Inverse problem: degeneracy and occupancy from auxiliary-particle thresholds

Model. A Co adatom on Cu(111) is modelled as an N-fold degenerate level ε_d with infinite repulsion. The band is flat, with density of states ρ per channel σ and half-width D, the largest energy. With ħ = 1, T = 0 and Γ = πρV²:

H = Σ ε_k c†_kσ c_kσ + ε_d Σ f†_σ f_σ + V Σ (c†_kσ b† f_σ + h.c.).

The conserved charge Q = b†b + Σ f†_σ f_σ is 1 for physical states; n = Σ⟨f†_σ f_σ⟩. A_b and A_f are the spectra for adding b or f to the Q = 0 ground state, with ω measured from threshold.

Data (made for the exercise). A calculation gives R = A(ω₁)/A(ω₂) at ω₁ = 0.001 meV and ω₂ = 0.1 meV, both taken to lie in the power-law range:

R_b = 18.8, R_f = 9.6,

with independent relative errors η = 0.02. Find N, n, the phase shift δ and their errors.

Radial gauge. A multiplier iλ fixes Q. Put b = r exp(iθ) and f → f exp(iθ); then θ survives only in λ(τ) = λ + dθ/dτ. The fermions see a level ε = ε_d + iλ of width Δ = Γr². With z = ε + iΔ and δ = arg z, the static energy is

E = (N/π) Im[z ln(z/D) − z] + (ε − ε_d)(Δ/Γ − Q).

Saddle point:

n = Nδ/π = Q − Δ/Γ, ε − ε_d = (NΓ/π) ln(D/|z|).

For N → ∞ at fixed NΓ, Δ = O(1/N). Then ε is independent of Q and n/(Q − n) = NΓ/(πε), so ∂n/∂Q = n at Q = 1.

Fluctuations. A perturbation with Fermi-level matrix element h shifts δ by −πρh. Its particle–hole bubble adds πρ²h²|ν| per channel to the Gaussian kernel at small Matsubara frequency ν. In the variables (ε, Δ),

K = K₀ + (N/π)|ν| ∇δ ∇δᵀ,

with K₀ the Hessian of E. Since E contains −εQ, the ε column of K₀⁻¹ is ∂(ε, Δ)/∂Q. Hence

(K⁻¹)_εε = const − (N/π)(∂δ/∂Q)²|ν| = const − πn²|ν|/N.

The fluctuation of ε is i dθ/dτ, so ⟨|θ_ν|²⟩ = −const/ν² + πn²/(N|ν|). The first term shifts the threshold. The second, cut off at high frequency, gives at order 1/N and long τ

⟨b(τ)b†(0)⟩ ∝ exp[−∫(dν/2π)(1 − cos ντ) πn²/(N|ν|)] ∝ τ^(−n²/N).

The correlator decays: the gauge symmetry broken by the saddle point is restored.

Finite N. Premise: the Q = 1 ground state is a Fermi liquid with Friedel phase shift δ = πn/N; Q = 0 is the free band. By the Nozières–De Dominicis theorem, an operator that switches on δ and adds m_σ electrons to channel σ has a correlator τ^(−x), with x = Σ(m_σ − δ/π)². Its spectrum is A ∝ ω^(−α), α = 1 − x. For b all m_σ vanish, reproducing x = n²/N; for f one equals 1. Thus

α_b = 1 − n²/N, α_f = (2n − n²)/N.

Inversion. Each exponent is α = ln R/ln(ω₂/ω₁), with error e = η/ln(ω₂/ω₁) = 0.0043. The data give α_b = 0.637 and α_f = 0.491. Define u = 1 − α_b = n²/N and s = u + α_f = 2n/N. Then

n = 2u/s, N = 4u/s², δ = πs/2.

Errors. Differentiate:

dn = −(N/2n)[(2 − n) dα_b + n dα_f],
dN = −(N²/n²)[(1 − n) dα_b + n dα_f],
dδ = (π/2)(dα_f − dα_b).

Adding the independent contributions in quadrature gives, for the model level,

N = 1.99 ± 0.02, n = 0.850 ± 0.007, δ = (1.34 ± 0.01) rad.

The data agree with an effective N = 2 level within one standard error.

Fixing N = 2 gives dα_b/dn = −n and dα_f/dn = 1 − n. The boson exponent alone yields n = √(2u) = 0.852, with error e/n = 0.005. To linear order, the fermion exponent alone would give an error n/(1 − n) = 5.8 times as large.

The plot below shows both exponents against n at fixed N = 2, with the values obtained from the data as horizontal lines. The boson curve crosses its line steeply at n = 0.852, whereas the fermion curve is nearly flat there as it approaches its maximum of 1/2 at n = 1. The same error in α therefore fixes n far more tightly through α_b than through α_f.

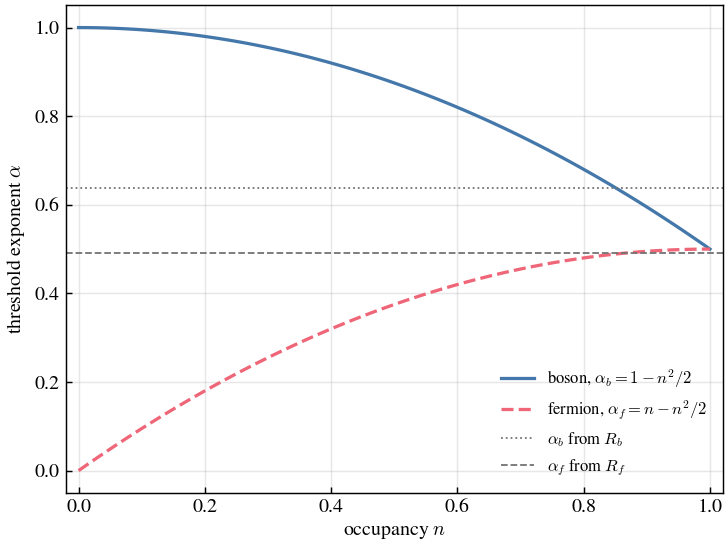

